# Thermal factor of a monatomic Debye solid: margin comments

**The result annotated here.** A line from a monatomic cubic crystal has its intensity multiplied by

$$e^{-2B\sin^2\theta/\lambda^2},\qquad B=8\pi^2\langle u^2\rangle=\frac{6h^2}{Mk_B\Theta}\left[\frac{\varphi(x)}{x}+\frac14\right],$$

$$x=\frac{\Theta}{T},\qquad \varphi(x)=\frac1x\int_0^x\frac{y\,dy}{e^y-1}.$$

Here $\theta$ is half the scattering angle, $\lambda$ the wavelength, $M$ the atomic mass and $\Theta$ the Debye temperature. The scattering vector $\mathbf q$ has length $q=4\pi\sin\theta/\lambda$, and $\langle u^2\rangle$ is the mean square displacement along $\mathbf q$.

**Premises.**

1. Scattering is kinematic, and each atom carries a rigid scattering factor $f$ that moves with its nucleus.
2. Each grain is a large harmonic crystal of $N$ atoms, one per primitive cell, with cubic symmetry, in thermal equilibrium at $T$. Its centre of mass is at rest.
3. The mode frequencies follow the Debye density $g(\omega)\propto\omega^2$ up to a cutoff $\omega_D$, with $3N$ modes in total and $\hbar\omega_D=k_B\Theta$.

## Comment 1, at "the intensity of the line"

Let atom $j$ sit at $\mathbf R_j+\mathbf u_j$. The amplitude is $A=f\sum_j e^{i\mathbf q\cdot(\mathbf R_j+\mathbf u_j)}$, and its mean intensity splits as

$$\langle|A|^2\rangle=|\langle A\rangle|^2+\langle|A-\langle A\rangle|^2\rangle .$$

The first term is the line; the second is thermal diffuse scattering. All atoms are equivalent, so $\langle e^{i\mathbf q\cdot\mathbf u_j}\rangle$ is the same number for each $j$. Call it $e^{-W}$. Then

$$|\langle A\rangle|^2=|f|^2e^{-2W}\Big|\sum_j e^{i\mathbf q\cdot\mathbf R_j}\Big|^2 .$$

The amplitude carries $e^{-W}$ and the intensity $e^{-2W}$. This is the origin of the 2 in front of $B$.

## Comment 2, at "the average of the exponential is the exponential of minus half the mean square"

This step, $\langle e^{i\mathbf q\cdot\mathbf u_j}\rangle=e^{-\langle(\mathbf q\cdot\mathbf u_j)^2\rangle/2}$, holds for quantum oscillators at any temperature, without an expansion in small displacements. Label the modes by $\mu=(\mathbf k,\nu)$, with unit polarization vectors $\mathbf e_\mu$, which can be chosen real for one atom per cell. The displacement is

$$\mathbf u_j=\sum_\mu\sqrt{\frac{\hbar}{2NM\omega_\mu}}\;\mathbf e_\mu\left(a_\mu e^{i\mathbf k\cdot\mathbf R_j}+a_\mu^\dagger e^{-i\mathbf k\cdot\mathbf R_j}\right).$$

The phases can be absorbed into $a_\mu$, since this changes neither the commutator $[a_\mu,a_\mu^\dagger]=1$ nor the thermal state. Hence

$$\mathbf q\cdot\mathbf u_j=\sum_\mu c_\mu(a_\mu+a_\mu^\dagger),\qquad c_\mu=\sqrt{\frac{\hbar}{2NM\omega_\mu}}\;\mathbf q\cdot\mathbf e_\mu .$$

Different modes commute and are statistically independent, so the average factorises. Take one factor and drop its label. Because $[a,a^\dagger]$ is a number,

$$e^{ic(a+a^\dagger)}=e^{-c^2/2}\,e^{ica^\dagger}e^{ica}.$$

Applying $e^{ica}$ to $|n\rangle$, and $e^{ica^\dagger}$ to $\langle n|$, gives

$$\langle n|e^{ic(a+a^\dagger)}|n\rangle=e^{-c^2/2}\sum_{m=0}^n\frac{(-c^2)^m}{(m!)^2}\frac{n!}{(n-m)!}=e^{-c^2/2}L_n(c^2),$$

where $L_n$ is a Laguerre polynomial. The thermal weight of level $n$ is $(1-r)r^n$, with $r=e^{-\hbar\omega/k_BT}$. The generating function $\sum_n r^nL_n(z)=e^{-rz/(1-r)}/(1-r)$ then yields

$$\langle e^{ic(a+a^\dagger)}\rangle=\exp\left[-c^2\left(\bar n+\tfrac12\right)\right],\qquad \bar n=\frac{r}{1-r}=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

Multiplying the factors of all modes gives $W=\sum_\mu c_\mu^2(\bar n_\mu+\frac12)$. On the other hand, $\langle(a+a^\dagger)^2\rangle=2\bar n+1$, so $\langle(\mathbf q\cdot\mathbf u)^2\rangle=\sum_\mu c_\mu^2(2\bar n_\mu+1)=2W$. Therefore

$$2W=q^2\langle u^2\rangle=\frac{16\pi^2\sin^2\theta}{\lambda^2}\langle u^2\rangle=2B\frac{\sin^2\theta}{\lambda^2},\qquad B=8\pi^2\langle u^2\rangle .$$

## Comment 3, at "along the scattering vector"

With $\hat{\mathbf q}=\mathbf q/q$, Comment 2 gives

$$\langle u^2\rangle=\frac{\hbar}{NM}\sum_\mu\frac{(\hat{\mathbf q}\cdot\mathbf e_\mu)^2}{\omega_\mu}\left(\bar n_\mu+\tfrac12\right).$$

The tensor $\langle u_\alpha u_\beta\rangle$ must be unchanged by the cubic rotations. Twofold rotations about the cube axes reverse two components at a time and force the off-diagonal elements to vanish. Threefold rotations permute the axes and make the diagonal elements equal. So $\langle u^2\rangle$ is one third of the trace, whatever the direction of $\mathbf q$. Since $|\mathbf e_\mu|^2=1$,

$$\langle u^2\rangle=\frac{\hbar}{3NM}\sum_\mu\frac{\bar n_\mu+\frac12}{\omega_\mu}.$$

Two consequences follow.

- The full mean square displacement is $\langle|\mathbf u|^2\rangle=3\langle u^2\rangle$. Inserting it in $8\pi^2\langle u^2\rangle$ would make $B$ three times too large.
- Grains that contribute to one line of a polycrystalline film share the same $q$. They therefore share the same thermal factor, and the texture of the film does not enter $B$.

## Comment 4, at "replace the sum by an integral"

Requiring $\int_0^{\omega_D}g\,d\omega=3N$ fixes the density:

$$g(\omega)=\frac{9N\omega^2}{\omega_D^3}.$$

For large $N$ the sum becomes

$$\langle u^2\rangle=\frac{\hbar}{3NM}\int_0^{\omega_D}\frac{9N\omega^2}{\omega_D^3}\,\frac{\bar n+\frac12}{\omega}\,d\omega=\frac{3\hbar}{M\omega_D^3}\int_0^{\omega_D}\omega\left(\bar n+\tfrac12\right)d\omega .$$

The three uniform translations have $\omega=0$ and are absent because the centre of mass is at rest. The integral may still start at zero: as $\omega\to0$, the integrand $\omega(\bar n+\frac12)$ tends to the finite value $k_BT/\hbar$, so a short interval at the lower end contributes in proportion to its length.

## Comment 5, at "whence the formula"

Put $y=\hbar\omega/k_BT$. The upper limit becomes $\hbar\omega_D/k_BT=x$, and

$$\int_0^{\omega_D}\omega\,\bar n\,d\omega=\left(\frac{k_BT}{\hbar}\right)^2\int_0^x\frac{y\,dy}{e^y-1}=\frac{\omega_D^2}{x^2}\,x\varphi(x)=\omega_D^2\frac{\varphi(x)}{x}.$$

The zero-point part is $\int_0^{\omega_D}\frac{\omega}{2}\,d\omega=\omega_D^2/4$. Adding the two and using $\omega_D=k_B\Theta/\hbar$,

$$\langle u^2\rangle=\frac{3\hbar}{M\omega_D}\left[\frac{\varphi(x)}{x}+\frac14\right]=\frac{3\hbar^2}{Mk_B\Theta}\left[\frac{\varphi(x)}{x}+\frac14\right].$$

Multiplication by $8\pi^2$, with $\hbar^2=h^2/4\pi^2$, turns the prefactor into $6h^2/(Mk_B\Theta)$. This is the stated result.

## Comment 6, at "the term 1/4 is the zero-point motion"

As $T\to0$, $x\to\infty$. The integral in $\varphi$ tends to $\pi^2/6$, so $\varphi(x)/x\to0$ and $B\to3h^2/(2Mk_B\Theta)$. The term $\frac14$ is then all that remains.

At high temperature it must nevertheless be kept. From $y/(e^y-1)=1-y/2+y^2/12+O(y^4)$,

$$\frac{\varphi(x)}{x}=\frac1x-\frac14+\frac{x}{36}+O(x^3),\qquad \frac{\varphi(x)}{x}+\frac14=\frac1x+\frac{x}{36}+O(x^3).$$

The $\frac14$ cancels an equal and opposite constant in $\varphi(x)/x$. The leading term gives the classical value

$$B_{\rm cl}=\frac{6h^2T}{Mk_B\Theta^2}.$$

Equipartition gives the same value independently. Replacing $\hbar(\bar n+\frac12)/\omega$ by $k_BT/\omega^2$ in Comment 3 leads to

$$\langle u^2\rangle_{\rm cl}=\frac{k_BT}{3NM}\int_0^{\omega_D}\frac{g(\omega)}{\omega^2}\,d\omega=\frac{3k_BT}{M\omega_D^2},$$

and $8\pi^2$ times this is $B_{\rm cl}$.

## Comment 7, a number: aluminium film during an anneal

The film is at $T=$ 650 K. Its grains are treated as unstrained fcc crystals that satisfy the premises, with atomic mass $M=$ 26.98 amu. The cutoff is set by the compiled value $\Theta=$ 428 K (Wikipedia), held fixed in the harmonic model. Then

| Quantity | Value |
|---|---|
| $x=\Theta/T$ | 0.6585 |
| $\varphi(x)$ | 0.8474 |
| $\varphi(x)/x+1/4$ | 1.537 |
| $6h^2/(Mk_B\Theta)$ | 0.9951 Å$^2$ |
| $B$ | 1.53 Å$^2$ |
| $\sqrt{\langle u^2\rangle}$ | 0.139 Å |

At a chosen abscissa $\sin\theta/\lambda=$ 0.4 Å$^{-1}$ the intensity factor is

$$e^{-2B\sin^2\theta/\lambda^2}=0.613.$$

The classical value $B_{\rm cl}=$ 1.51 Å$^2$ lies below $B$ by 1.2 percent. Omitting the $\frac14$ while keeping $\varphi(x)/x$ would lower $B$ by 16 percent, a larger error than that of the classical formula, as the cancellation in Comment 6 explains.

The full $B$ approaches the classical $B_{\rm cl}$ on heating, whereas the formula without the $\frac14$ remains below both. The three are plotted against temperature for aluminium, with $M=$ 26.98 amu and $\Theta=$ 428 K held fixed. Towards $T=0$ the full curve levels off at the zero-point value of 0.249 Å$^2$, while the other two fall to zero.

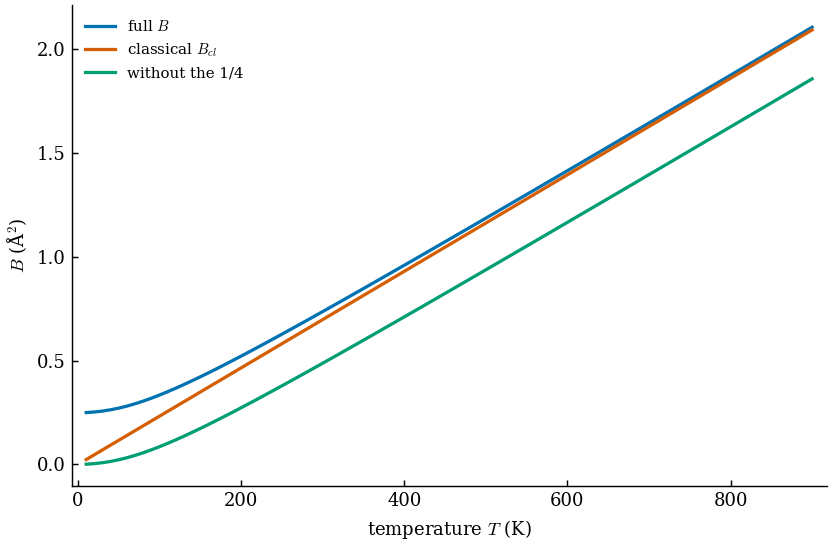

